## Appendix: Electrolyte and kinetic parameters from cells with stacked separators

### A.1 Problem

Four model cells have a graphite negative electrode, a LiCoO₂ positive electrode and LiPF₆ in carbonate solvent at 1000 mol m⁻³. They differ in separator thickness $L_s$ alone. Each is discharged from the same initial state at 1C, with $I$ = 15 A m⁻² per unit of cell area and temperature $T$ = 298 K. After 1800 s the current is interrupted. The readings, made for this exercise and rounded, are the voltage $V_-$ just before the interruption and the voltage $V_+$ extrapolated back to the instant just after it.

| $L_s$ (µm) | $V_-$ (mV) | $V_+$ (mV) |
|---|---|---|
| 20 | 3784.01 | 3844.35 |
| 40 | 3782.77 | 3843.77 |
| 60 | 3781.45 | 3843.31 |
| 80 | 3780.09 | 3842.77 |

All eight readings have independent errors of zero mean and standard deviation $u$ = 0.04 mV.

The electrodes are assumed to be matched: equal thickness $L_e$ = 40 µm, equal porosity, equal particle surface per volume $a$ = 4 × 10⁵ m⁻¹, equal effective solid conductivity $\sigma$ = 2 S m⁻¹ and, at the interruption, equal exchange current density $j_0$. The pore structure multiplies the bulk electrolyte conductivity $\kappa$ and salt diffusivity $D$ by assumed factors $B_e$ = 0.2 in the electrodes and $B_s$ = 0.4 in the separator. The cation transference number is assumed to be $t_+$ = 0.4.

Find $\kappa$, $D$, $j_0$ and the difference $U$ of the two open-circuit potentials at the particle surfaces, with their errors.

### A.2 Reduction of the porous-electrode model

**Conventions.** The coordinate $x$ runs from the negative to the positive current collector, and $I>0$ on discharge. Subscripts $n$, $s$, $p$ denote negative electrode, separator and positive electrode; $\langle\cdot\rangle_k$ is the average over electrode $k$. The electrolyte potential $\phi_e$ is measured against a lithium reference electrode, and the thermodynamic factor is 1. With $\kappa_k=B_k\kappa$ and $D_k=B_kD$, the Doyle–Fuller–Newman equations for the two currents and the salt are

$$i_e=-\kappa_k\left[\partial_x\phi_e-\frac{2RT}{F}(1-t_+)\,\partial_x\ln c_e\right],\qquad i_s=-\sigma_k\,\partial_x\phi_s,\qquad i_e+i_s=I,$$

$$\varepsilon_k\,\partial_tc_e=\partial_x(D_k\,\partial_xc_e)+\frac{1-t_+}{F}\,\partial_xi_e,\qquad \partial_xi_e=a_kj_k .$$

The reaction current density $j_k$, positive when anodic, obeys

$$j_k=2j_{0,k}\sinh\frac{F\eta_k}{2RT},\qquad \eta_k=\phi_s-\phi_e-U_k,\qquad j_{0,k}\propto c_e^{1/2}.$$

Within each electrode all particles are alike and start from the same state. Double-layer charging is left out.

**Small parameters.** Let $\ell$ be the cell thickness, $\tau_e=\varepsilon\ell^2/(BD)$ the electrolyte diffusion time, $Q$ the charge per area and $\tau_d=Q/I$ the discharge time. The relative salt variation scales as

$$\frac{I\ell}{FBDc_0}=\frac{Q}{F\varepsilon c_0\ell}\,\frac{\tau_e}{\tau_d}.$$

It is therefore small with $\tau_e/\tau_d$ when $Q/(F\varepsilon c_0\ell)$ is held fixed. The ohmic drops are taken as small against $RT/F$, to the same order.

**Leading order.** Both potentials and $c_e$ are then uniform within each electrode. Particles with the same initial state and the same driving potential carry the same flux, so the reaction is uniform: $j_n=I/(a_nL_n)$ and $j_p=-I/(a_pL_p)$. Hence $i_e$ rises linearly from 0 to $I$ across the negative electrode, equals $I$ in the separator and falls linearly to 0 across the positive electrode.

**First order.** Put $\psi=\phi_e-(2RT/F)(1-t_+)\ln c_e$, so that $\partial_x\psi=-i_e/\kappa_k$. In the negative electrode $\psi(x)=\psi(0)-Ix^2/(2\kappa_nL_n)$, which gives

$$\psi(L_n)-\langle\psi\rangle_n=-\frac{IL_n}{2\kappa_n}+\frac{IL_n}{6\kappa_n}=-\frac{IL_n}{3\kappa_n}.$$

The positive electrode gives $-IL_p/(3\kappa_p)$ in the same way, and the separator gives $-IL_s/\kappa_s$. In the solid, the potential difference between collector and electrode average lowers the cell voltage by $IL_k/(3\sigma_k)$ in each electrode.

The average of $\phi_s-\phi_e=U_k+\eta_k$ is also needed. The total current fixes $\langle j_k\rangle$, so the first-order deviation of $j_k$ averages to zero. The deviation of the particle surface concentration depends linearly on the history of that of $j_k$, by the same map at every $x$, so it averages to zero too. What remains is the dependence of $j_{0,k}$ on $c_e$. Differentiating $\eta_k=(2RT/F)\,\mathrm{asinh}(j_k/2j_{0,k})$ at fixed $j_k$ gives

$$\frac{\partial\eta_k}{\partial\ln c_e}=-\frac{RT}{F}\tanh\theta_k,\qquad \theta_k=\frac{F\eta_k}{2RT}.$$

With $U_k$ and $\eta_k$ evaluated for the uniform reaction at $c_e=c_0$, the voltage is $V=U_p-U_n+\eta_p-\eta_n+V_1$, where

$$\begin{aligned}V_1={}&\frac{2RT}{F}(1-t_+)\left(\langle\ln c_e\rangle_p-\langle\ln c_e\rangle_n\right)-I\left[\frac{L_n}{3\kappa_n}+\frac{L_s}{\kappa_s}+\frac{L_p}{3\kappa_p}\right]-\frac I3\left(\frac{L_n}{\sigma_n}+\frac{L_p}{\sigma_p}\right)\\&-\frac{RT}{F}\left[\tanh\theta_p\left\langle\ln\frac{c_e}{c_0}\right\rangle_p-\tanh\theta_n\left\langle\ln\frac{c_e}{c_0}\right\rangle_n\right].\end{aligned}$$

This is the single-particle model with electrolyte.

### A.3 Two straight lines with a common pivot

Once the salt profile is steady, zero salt flux at the collectors gives $\partial_xc_e=-(1-t_+)i_e/(FD_k)$. This has the form of the equation for $\psi$, so the same integrals apply. To first order, in the matched cells,

$$\langle\ln c_e\rangle_p-\langle\ln c_e\rangle_n=-\frac{(1-t_+)I}{FDc_0}\,\frac{L_s+L_*}{B_s},\qquad L_*=\frac{2B_sL_e}{3B_e}.$$

The length $L_*$ is the separator thickness equivalent to the electrolyte in both electrodes. Here it is 53.3 µm.

In matched cells the salt profile is antisymmetric about the midplane, so $\langle\ln(c_e/c_0)\rangle_p=-\langle\ln(c_e/c_0)\rangle_n$ to first order. Also $\eta_n=-\eta_p=\eta$, hence $\theta_n=-\theta_p$, and the two $\tanh$ terms cancel.

Just after the interruption, $c_e$ and the particle concentrations are unchanged, while the mean reaction in each electrode is zero. The ohmic terms and the mean overpotentials vanish to first order. The salt term stays:

$$V_+=U-\beta_+(L_s+L_*),\qquad \beta_+=\frac{2RT}{F}\,\frac{(1-t_+)^2I}{FDc_0B_s}.$$

The jump at the interruption is

$$V_+-V_-=2\eta+\frac{2IL_e}{3\sigma}+\beta_J(L_s+L_*),\qquad \beta_J=\frac{I}{\kappa B_s}.$$

The particle history is the same in all four cells to this order, so $U$ and $\eta$ are common constants. Each line has one unknown slope and one unknown constant. Both electrolyte contributions vanish at the same abscissa, $L_s=-L_*$, where the constants are read.

### A.4 Inference

Let $\bar L$ be the mean thickness and $S=\sum_i(L_i-\bar L)^2$. The least-squares slope of either voltage is $b_\pm=\sum_i(L_i-\bar L)V_{\pm,i}/S$. The readings give $b_+$ = −0.0260 mV µm⁻¹ and $b_-$ = −0.0654 mV µm⁻¹. Thus $\beta_+=-b_+$ and $\beta_J=b_+-b_-$ = 0.0394 mV µm⁻¹.

The slopes yield

$$\kappa=\frac{I}{B_s\beta_J},\qquad D=\frac{2RT}{F}\,\frac{(1-t_+)^2I}{Fc_0B_s\beta_+},$$

that is, $\kappa$ = 0.952 S m⁻¹ and $D$ = 2.76 × 10⁻¹⁰ m² s⁻¹.

At the pivot, the $V_+$ line gives $U=\bar V_++\beta_+(\bar L+L_*)$ = 3846.24 mV. The jump line gives 57.40 mV. Subtracting the solid drop of 0.200 mV and halving leaves $\eta$ = 28.6 mV. With $j=I/(aL_e)$ = 0.938 A m⁻²,

$$j_0=\frac{j}{2\sinh(F\eta/2RT)},$$

which is 0.800 A m⁻².

Both fitted lines, extended to negative $L_s$, reach zero at the common pivot $L_s=-L_*$ = −53.3 µm, and the ohmic contribution rises more steeply than the salt contribution. They are plotted against the separator thickness for $I$ = 15 A m⁻² and $L_e$ = 40 µm. The points are the readings with the pivot values taken off, as $U-V_+$ for the salt and as the jump less its value at the pivot for the ohmic part.

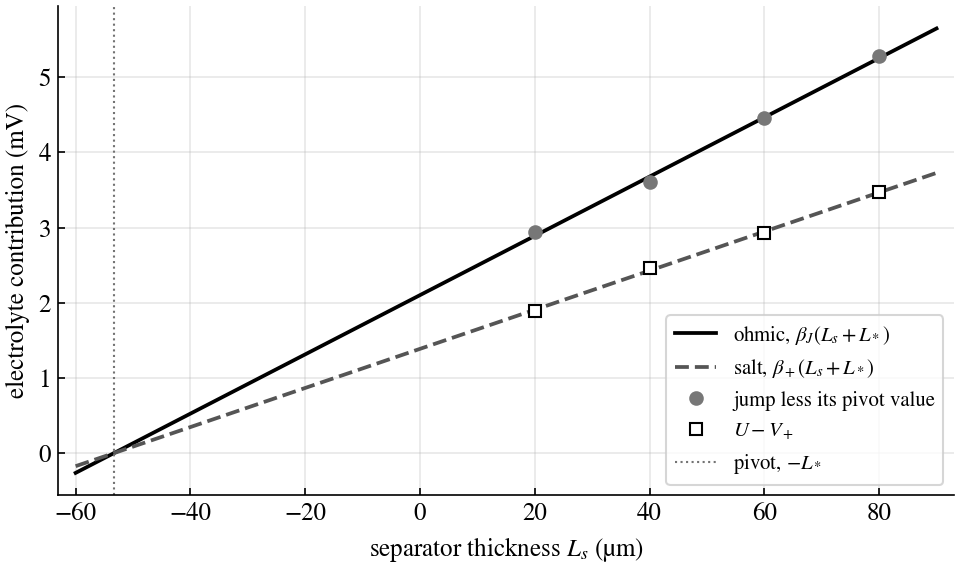

**Fit.** The squared residuals of both lines, summed and divided by $u^2$, give 3.8. Eight readings less four fitted constants leave 4 degrees of freedom, so the expected value is 4.

**Premises.** The inferred values allow a check on the thickest cell. With the porosity bounded by 1 and the pore factor bounded below by $B_e$, the diffusion time is at most $\ell^2/(B_eD)$ = 463 s, or 0.13 of the discharge time of 3600 s. The ohmic drop in the electrolyte is 0.20 of $RT/F$. The slowest salt mode decays at a rate of at least $\pi^2B_eD/\ell^2$, by the Rayleigh quotient with the same bounds. By the interruption, the porosity-weighted norm of the transient has therefore shrunk at least by the factor 2.2 × 10⁻¹⁷, which justifies the steady profile. Averaging the logarithm over this profile gives $\langle\ln c_e\rangle_p-\langle\ln c_e\rangle_n$ = −0.1126, against −0.1125 from the linear form.

### A.5 How the data errors carry through

**Slopes.** Since $b_\pm$ is linear in the readings, each has variance $u^2/S$, and the two are independent. The difference $\beta_J=b_+-b_-$ has variance $2u^2/S$. To first order in the errors,

$$\frac{u_\kappa}{\kappa}=\frac{\sqrt2\,u}{\beta_J\sqrt S},\qquad \frac{u_D}{D}=\frac{u}{\beta_+\sqrt S}.$$

These are 3.2 % and 3.4 %.

**Correlation.** The reading $V_+$ enters both slopes, with $\mathrm{cov}(\beta_J,\beta_+)=-u^2/S$. The errors of $\kappa$ and $D$ therefore have the correlation coefficient $-1/\sqrt2$. It matters for the total electrolyte loss under load, $(\beta_J+\beta_+)(L_s+L_*)$. The variance of $\beta_J+\beta_+$ is $(2+1-2)u^2/S=u^2/S$, whereas treating the two as independent would give $3u^2/S$. For the thinnest separator the loss is 4.80 ± 0.066 mV.

**Pivot values.** The mean of four readings is uncorrelated with the fitted slope, so

$$u_U=u\sqrt{\frac14+\frac{(\bar L+L_*)^2}{S}},\qquad u_\eta=\frac{u_U}{\sqrt2}.$$

The second relation holds because the jump has twice the variance of one reading and $\eta$ is half the pivot value less a constant. Differentiating $\ln j_0$ gives

$$\frac{u_{j_0}}{j_0}=\frac{F}{2RT}\coth\left(\frac{F\eta}{2RT}\right)u_\eta .$$

**Transference number.** The voltages depend on $D$ and $t_+$ through $(1-t_+)^2/D$, so these readings cannot separate the two. An error $u_t$ in $t_+$ adds the relative error $2u_t/(1-t_+)$ to $D$ and leaves $\kappa$, $U$ and $j_0$ unchanged. For an assumed $u_t$ = 0.02 this is 6.7 %, larger than the contribution from the readings. Adding the independent contributions in quadrature gives 7.5 % for $D$.

| Parameter | Value | Standard error |
|---|---|---|
| $\kappa$ (S m⁻¹) | 0.952 | 0.031 |
| $D$ (m² s⁻¹), with $u_t$ | 2.76 × 10⁻¹⁰ | 2.1 × 10⁻¹¹ |
| $j_0$ (A m⁻²) | 0.800 | 0.0021 |
| $U$ (mV) | 3846.24 | 0.09 |

The errors listed cover the readings and $t_+$; the other assumed parameters are held fixed.